Dear Colleague,

The spin--orbit coupling between a singlet with open shells $(a,c)$ and a triplet with open shells $(b,c)$ is one half of a single orbital integral. That integral is a sum of vector products, one per atom. The sum can be non-zero when an $n\pi^*$ state meets a $\pi\pi^*$ state, and it is zero, atom by atom, when two $\pi\pi^*$ states of planar naphthalene meet. This is El-Sayed's rule, and I set out its derivation below so that you can check each factor and sign.

\section*{Premises and conventions}

\begin{enumerate}
\item Angular momenta $\mathbf l$ and $\mathbf s$ are measured in units of $\hbar$ and are therefore dimensionless. The spin--orbit operator is the effective one-electron operator
\begin{equation}
H=\sum_i\sum_A \xi_A(r_{iA})\,\mathbf l_{iA}\cdot\mathbf s_i ,
\label{eq:H}
\end{equation}
where $i$ runs over electrons, $A$ over atoms, $\mathbf l_{iA}$ is taken about nucleus $A$, and $\xi_A$ is a real energy that depends on the distance from $A$ alone.
\item Singlet and triplet are built from one common set of orthonormal, real spatial orbitals.
\item Each state is at first a single spin-adapted configuration with two open shells. Mixtures of configurations come later.
\item The orbitals are expanded in real $s$ and $p$ functions on the atoms. The three $p$ functions of an atom share one normalised radial function $R_A(r)$. In the one-centre approximation an integral is kept when both functions and the operator $\xi_A\mathbf l_A$ belong to the same atom, and is dropped otherwise.
\end{enumerate}

The first part of the derivation needs premises 1 to 3. Premise 4 enters when the orbital integral is evaluated.

\section*{The orbital integrals are imaginary and antisymmetric}

For orbitals $p$ and $q$ and a Cartesian direction $k$, define
\begin{equation}
h^k_{pq}=\Big\langle p\Big|\sum_A\xi_A l_{A,k}\Big|q\Big\rangle ,\qquad
\mathbf l_A=-i(\mathbf r-\mathbf R_A)\times\nabla .
\label{eq:h}
\end{equation}
The operator $l_{A,k}$ generates rotations about $A$, and $\xi_A$ is unchanged by them, so the two commute. Both are Hermitian, hence so is their product, and $h^k_{qp}=(h^k_{pq})^*$. The operator is also $-i$ times a real differential operator, so between real orbitals $h^k_{pq}$ is purely imaginary. Together,
\begin{equation}
h^k_{qp}=-h^k_{pq},\qquad h^k_{pp}=0 .
\label{eq:anti}
\end{equation}
A real orbital carries no expectation value of $\xi\,\mathbf l$. This will dispose of identical configurations.

\section*{One sublevel selects one component}

Let $p^\dagger_\sigma$ create an electron in orbital $p$ with spin $\sigma$, and let $p_\sigma$ remove it. The operator \eqref{eq:H} becomes
\begin{equation}
H=\sum_{j=x,y,z}\sum_{pq}h^j_{pq}\sum_{\sigma\tau}\langle\sigma|s_j|\tau\rangle\,p^\dagger_\sigma q_\tau .
\label{eq:second}
\end{equation}
The $k$-polarized triplet sublevel $T_k$ is the one whose total spin component along $k$ is zero, $S_kT_k=0$. With spin functions quantized along $z$, and up to phases, the three sublevels are
\begin{equation}
T_x=\frac{\beta\beta-\alpha\alpha}{\sqrt2},\quad
T_y=\frac{i(\alpha\alpha+\beta\beta)}{\sqrt2},\quad
T_z=\frac{\alpha\beta+\beta\alpha}{\sqrt2}.
\end{equation}
For example, $S_x$ turns both $\alpha\alpha$ and $\beta\beta$ into $(\alpha\beta+\beta\alpha)/2$, so it annihilates their difference.

We need not treat the three sublevels separately. For a chosen $k$, quantize the spins along $k$ and let $\alpha$ and $\beta$ mean $s_k=+\tfrac12$ and $-\tfrac12$. A singlet is invariant under spin rotation, so it keeps its form, and $T_k$ takes the form $(\alpha\beta+\beta\alpha)/\sqrt2$. Both states now have $S_k=0$. The components $s_j$ with $j\neq k$ are combinations of raising and lowering operators along $k$; they change $S_k$ by $\pm1$ and cannot connect the two states. What remains of \eqref{eq:second} is
\begin{equation}
H^{(k)}=\tfrac12\sum_{pq}h^k_{pq}\left(p^\dagger_\alpha q_\alpha-p^\dagger_\beta q_\beta\right).
\label{eq:Hk}
\end{equation}

\section*{The factor one half: equal closed shells}

Two situations share the label ``$(a,c)$ and $(b,c)$''. In the first, the closed shells of the two states are the same, and an electron sits in $a$ in the singlet and in $b$ in the triplet. This happens when two excitations start from the same orbital $c$ and end in different ones. With $|0\rangle$ for the common closed shells,
\begin{align}
|S\rangle&=\tfrac1{\sqrt2}\left(a^\dagger_\alpha c^\dagger_\beta-a^\dagger_\beta c^\dagger_\alpha\right)|0\rangle,\\
|T_k\rangle&=\tfrac1{\sqrt2}\left(b^\dagger_\alpha c^\dagger_\beta+b^\dagger_\beta c^\dagger_\alpha\right)|0\rangle .
\end{align}
To reach the occupation of $S$ from that of $T_k$, an electron must move from $b$ to $a$. The terms of \eqref{eq:Hk} that do this have $p=a$ and $q=b$. They give
\begin{equation}
\tfrac12h^k_{ab}\left(a^\dagger_\alpha b_\alpha-a^\dagger_\beta b_\beta\right)|T_k\rangle
=\tfrac12h^k_{ab}\,\tfrac1{\sqrt2}\left(a^\dagger_\alpha c^\dagger_\beta-a^\dagger_\beta c^\dagger_\alpha\right)|0\rangle .
\end{equation}
The minus sign in $s_k$ has turned the triplet combination into the singlet combination. Therefore
\begin{equation}
\langle S|H|T_k\rangle=+\tfrac12h^k_{ab}\qquad\text{(equal closed shells)}.
\label{eq:P}
\end{equation}

\section*{The factor one half: exchanged closed shells}

The pair $n\pi^*$ and $\pi\pi^*$ is of the second kind. The common open shell is $c=\pi^*$. In the singlet, $a=n$ is singly and $b=\pi$ doubly occupied; in the triplet it is the other way round. With $|0\rangle$ for the remaining closed shells,
\begin{align}
|S\rangle&=\tfrac1{\sqrt2}\left(a^\dagger_\alpha c^\dagger_\beta-a^\dagger_\beta c^\dagger_\alpha\right)b^\dagger_\alpha b^\dagger_\beta|0\rangle,\\
|T_k\rangle&=\tfrac1{\sqrt2}\left(b^\dagger_\alpha c^\dagger_\beta+b^\dagger_\beta c^\dagger_\alpha\right)a^\dagger_\alpha a^\dagger_\beta|0\rangle .
\end{align}
Now an electron must move from $a$ to $b$, so the relevant terms have $p=b$ and $q=a$. Take the two parts of the triplet in turn. In the first, $b$ already holds an $\alpha$ electron, so a $\beta$ electron has to move:
\begin{equation}
-b^\dagger_\beta a_\beta\,b^\dagger_\alpha c^\dagger_\beta a^\dagger_\alpha a^\dagger_\beta
\;\to\; b^\dagger_\beta b^\dagger_\alpha c^\dagger_\beta a^\dagger_\alpha
=a^\dagger_\alpha c^\dagger_\beta\,b^\dagger_\alpha b^\dagger_\beta .
\end{equation}
Here $a_\beta$ passed three creation operators, which supplied one minus sign; then two exchanges of neighbours supplied two more, and a pair of operators moves through another pair without a sign. In the second part an $\alpha$ electron moves:
\begin{equation}
b^\dagger_\alpha a_\alpha\,b^\dagger_\beta c^\dagger_\alpha a^\dagger_\alpha a^\dagger_\beta
\;\to\; b^\dagger_\alpha b^\dagger_\beta c^\dagger_\alpha a^\dagger_\beta
=-a^\dagger_\beta c^\dagger_\alpha\,b^\dagger_\alpha b^\dagger_\beta .
\end{equation}
The arrows mean that both sides act on $|0\rangle$. The sum is again the singlet combination, and with \eqref{eq:anti}
\begin{equation}
\langle S|H|T_k\rangle=\tfrac12h^k_{ba}=-\tfrac12h^k_{ab}\qquad\text{(exchanged closed shells)}.
\label{eq:Hole}
\end{equation}
The sign differs from \eqref{eq:P}, but the magnitude is the same in both situations:
\begin{equation}
\boxed{\;|\langle S|H|T_k\rangle|=\tfrac12\Big|\Big\langle a\Big|\sum_A\xi_Al_{A,k}\Big|b\Big\rangle\Big|\;}
\label{eq:half}
\end{equation}

\section*{Identical configurations}

If singlet and triplet have the same open shells $(a,c)$ and the same closed shells, no electron moves between orbitals. The diagonal terms of \eqref{eq:Hk} act, and both open shells contribute. On $a^\dagger_\alpha c^\dagger_\beta$ they give the factor $(h^k_{aa}-h^k_{cc})/2$, and on $a^\dagger_\beta c^\dagger_\alpha$ the opposite factor. Closed shells contribute nothing, because their $\alpha$ and $\beta$ terms cancel. Hence
\begin{equation}
\langle S(a,c)|H|T_k(a,c)\rangle=\tfrac12\left(h^k_{aa}-h^k_{cc}\right)=0
\end{equation}
by \eqref{eq:anti}. No one-centre approximation was used for this zero; it follows from the reality of the orbitals.

\section*{The one-centre integral is a vector product}

Now premise 4 enters. On atom $A$, let orbital $a$ have the $p$ coefficients $\mathbf a_A=(a_{Ax},a_{Ay},a_{Az})$, and $b$ the coefficients $\mathbf b_A$. An $s$ function is spherical, so $\mathbf l_A$ annihilates it; by Hermiticity it drops out on the left as well. The $s$ part of a hybrid lone pair is thus silent.

For the $p$ functions, put the nucleus at the origin and write $p_z=z f(r)$. The operator $l_x=-i(y\,\partial_z-z\,\partial_y)$ annihilates $f(r)$ and acts on the factor $z$ alone:
\begin{equation}
l_x\,p_z=-i\,y f(r)=-i\,p_y,\qquad \langle p_y|l_x|p_z\rangle=-i .
\end{equation}
In the same way $l_x p_y=+i\,p_z$ and $l_x p_x=0$. Cyclic permutation of $x,y,z$ gives the other components. All nine integrals for each $k$ are contained in
\begin{equation}
\langle p_m|l_k|p_n\rangle=-i\,\varepsilon_{kmn},
\label{eq:eps}
\end{equation}
with $\varepsilon_{xyz}=+1$. The radial part of the integral is the atomic spin--orbit parameter
\begin{equation}
\zeta_A=\int_0^\infty R_A(r)^2\,\xi_A(r)\,r^2\,dr .
\end{equation}
Multiplying \eqref{eq:eps} by the coefficients and summing over $m$, $n$ and the atoms gives
\begin{equation}
h^k_{ab}=-i\sum_A\zeta_A\left(\mathbf a_A\times\mathbf b_A\right)_k ,
\end{equation}
and with \eqref{eq:half}
\begin{equation}
\boxed{\;|\langle S|H|T_k\rangle|=\tfrac12\Big|\sum_A\zeta_A\left(\mathbf a_A\times\mathbf b_A\right)_k\Big|\;}
\label{eq:main}
\end{equation}
The absolute value stands outside the sum: contributions of different atoms can cancel. The squares for $k=x,y,z$ add up to one quarter of the squared length of the vector sum, which does not depend on the choice of axes.

\section*{The rule}

Let the nuclei lie in the $xy$ plane. A $\pi$ orbital $b$ then has $\mathbf b_A=c_{bA}\hat{\mathbf z}$ on every atom.

\emph{Lone pair against $\pi$.} The lone pair $a=n$ has $\mathbf a_A=c_{aA}\hat{\mathbf u}_A$, with $\hat{\mathbf u}_A$ a unit vector in the plane. The product $\hat{\mathbf u}_A\times\hat{\mathbf z}$ is a unit vector, also in the plane and perpendicular to the lone pair. If all $\hat{\mathbf u}_A$ equal one vector $\hat{\mathbf u}$, then for $k$ along $\hat{\mathbf u}\times\hat{\mathbf z}$
\begin{equation}
|\langle{}^1n\pi^*|H|{}^3\pi\pi^*_k\rangle|=\tfrac12\Big|\sum_A\zeta_A c_{aA}c_{bA}\Big| ,
\label{eq:npi}
\end{equation}
and the two sublevels polarized perpendicular to this $k$ receive nothing. If the lone-pair directions differ from atom to atom, the vector sum \eqref{eq:main} must be used.

\emph{$\pi$ against $\pi$.} Both coefficient vectors point along $\hat{\mathbf z}$, and $\hat{\mathbf z}\times\hat{\mathbf z}=0$. Each atom contributes zero for every $k$, whatever the values of $\zeta_A$ and of the coefficients. The same argument holds for a bent framework, provided that on each atom the $p$ parts of both orbitals point along one common local direction.

\section*{What symmetry does without the one-centre step}

You may wonder how much of this zero rests on premise 4. Reflect in the molecular plane, $z\to-z$. All nuclei have $z_A=0$, so every $\xi_A$ is unchanged. The components $l_{A,x}$ and $l_{A,y}$ contain one factor $z$ or $\partial_z$ per term and change sign; $l_{A,z}$ contains neither and does not. Two $\pi$ orbitals each change sign. For $k=x$ and $k=y$ the integrand of $h^k_{\pi\pi'}$ is therefore odd, and the full integral, with all its many-centre parts, vanishes. For $k=z$ the integrand is even, and reflection alone does not forbid the integral. There the zero comes from premise 4, through $l_zp_z=0$.

\section*{Mixed configurations}

An excited singlet may be a combination of many configurations. Suppose that both states have the same closed set of in-plane ($\sigma$) orbitals and differ in the occupation of the $\pi$ orbitals. Sort the terms $p^\dagger_\sigma q_\tau$ of \eqref{eq:second}:
\begin{itemize}
\item $p$ and $q$ both $\pi$: the coefficient $h^j_{pq}$ is zero at the one-centre level.
\item one $\pi$ and one $\sigma$: the number of $\sigma$ electrons changes, so the result is orthogonal to the other state.
\item both $\sigma$ and different: the result is zero, or the $\sigma$ occupation changes.
\item both $\sigma$ and equal: $h^j_{pp}=0$ by \eqref{eq:anti}.
\end{itemize}
No term survives. Every one-centre coupling between a singlet and a triplet of this kind is zero, for any mixing coefficients.

\section*{Naphthalene in numbers}

Take a model of naphthalene: ten equivalent $\pi$ sites in a plane, orthonormal site functions $\chi_r$, and a hopping energy $-t$ with $t>0$ between bonded neighbours. The bonds run around the ring 1--2--3--4--4a--5--6--7--8--8a--1 and across from 4a to 8a. An orbital with coefficients $c_r$ and energy $\epsilon$ obeys $-t\sum_{r'}c_{r'}=\epsilon c_r$, summed over the neighbours $r'$ of $r$. With $g=(\sqrt5-1)/2$, for which $g^2=1-g$, two solutions are
\begin{align}
\phi_5&=\frac{\chi_1+g\chi_2-g\chi_3-\chi_4+\chi_5+g\chi_6-g\chi_7-\chi_8}{2\sqrt{1+g^2}},\\
\phi_4&=\frac{\chi_2+\chi_3-\chi_{4a}+\chi_6+\chi_7-\chi_{8a}}{\sqrt6},
\end{align}
with energies $-gt$ and $-t$. For $\phi_5$, up to normalisation, the neighbour sum at site 1 is $g$, at site 2 it is $1-g=g\cdot g$, and at 4a and 8a it is zero, as required. Diagonalising the ten-site matrix places these orbitals fifth and fourth from below. Ten electrons fill five orbitals, so $\phi_5$ is the highest occupied one, and $\phi_6$ and $\phi_7$ are the two lowest empty ones.

As an assumed form of the first excited singlet, take equal parts of the excitations $\phi_4\to\phi_6$ and $\phi_5\to\phi_7$, added with a plus sign. Let the triplet be $\phi_5\to\phi_6$. The first part has exchanged closed shells, with $a=\phi_4$, $b=\phi_5$, $c=\phi_6$. The second has equal closed shells, with $a=\phi_7$, $b=\phi_6$, $c=\phi_5$. Writing the triplet's open shells in the order $(\phi_5,\phi_6)$ in both parts reverses the sign of the second, because exchanging the two labels changes the sign of a triplet and not that of a singlet. Thus
\begin{equation}
\langle S_1|H|T_k\rangle=-\frac{h^k_{45}+h^k_{76}}{2\sqrt2}=0 .
\end{equation}

Look at position 2 to see where the zero arises. The coefficients there are 0.408 in $\phi_4$ and 0.263 in $\phi_5$. With an assumed $\zeta=$ 30 cm$^{-1}$ on every site (energies are divided by $2\pi\hbar c_0$, with $c_0$ the speed of light), the prefactor $\tfrac12\zeta c_{4,2}c_{5,2}$ is 1.61 cm$^{-1}$. It multiplies $\hat{\mathbf z}\times\hat{\mathbf z}=0$.

For contrast, give position 2 of the same model a lone pair $n$ in the plane, along $y$, with an assumed $p$ coefficient of 0.8 and the rest of its weight in an $s$ function. Leave $\zeta$ and the $\pi$ orbitals unchanged, again by assumption. The singlet $n\to\phi_6$ and the triplet $\phi_5\to\phi_6$ now obey \eqref{eq:npi}, with $k$ along $\hat{\mathbf y}\times\hat{\mathbf z}=\hat{\mathbf x}$:

\begin{center}
\begin{tabular}{lccc}
Singlet, with triplet $\phi_5\to\phi_6$ & $k=x$ & $k=y$ & $k=z$\\
\hline
$\pi\pi^*$ singlet $S_1$ (cm$^{-1}$) & 0 & 0 & 0\\
$n\pi^*$ singlet (cm$^{-1}$) & 3.15 & 0 & 0
\end{tabular}
\end{center}

The non-zero entry corresponds to 0.391 meV. It belongs to the model with the added lone pair. In the naphthalene model itself, the one-centre coupling of $S_1$ is zero not only to this triplet but to every triplet formed within the $\pi$ orbitals.

Parallel $p$ directions on an atom contribute nothing to the coupling, whereas perpendicular ones contribute the most. The curve shows the contribution of position 2 alone, $\tfrac12\zeta|\mathbf a\times\mathbf b|$, against the angle between the two coefficient vectors, with their lengths fixed at 0.8 and 0.263 and with $\zeta=$ 30 cm$^{-1}$. It rises from zero, the $\pi\pi^*$ case, to the $n\pi^*$ value of 3.15 cm$^{-1}$ at a right angle.

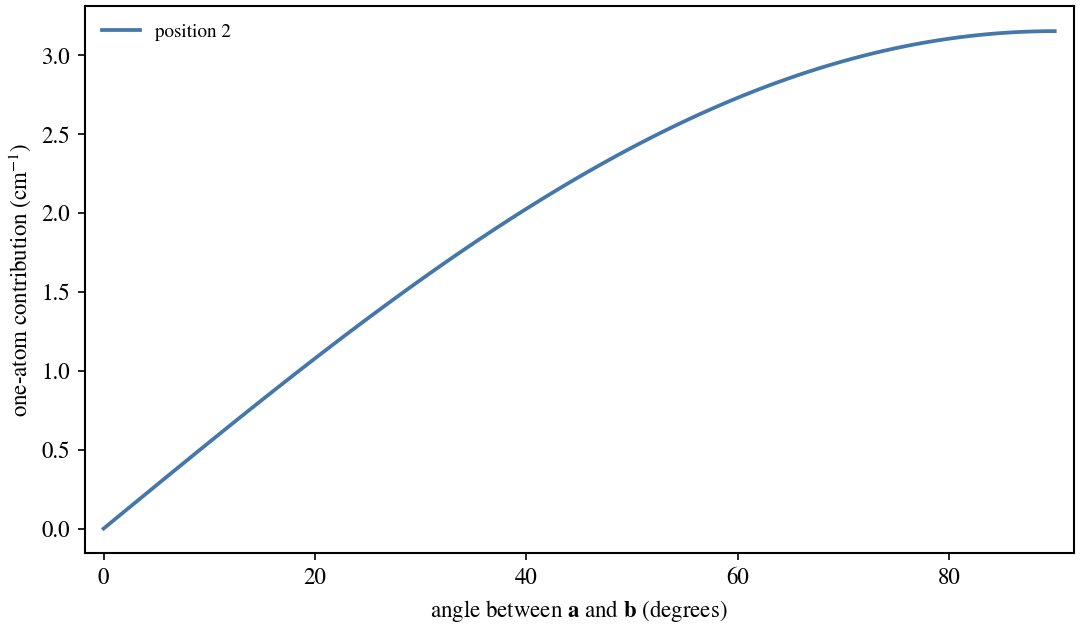

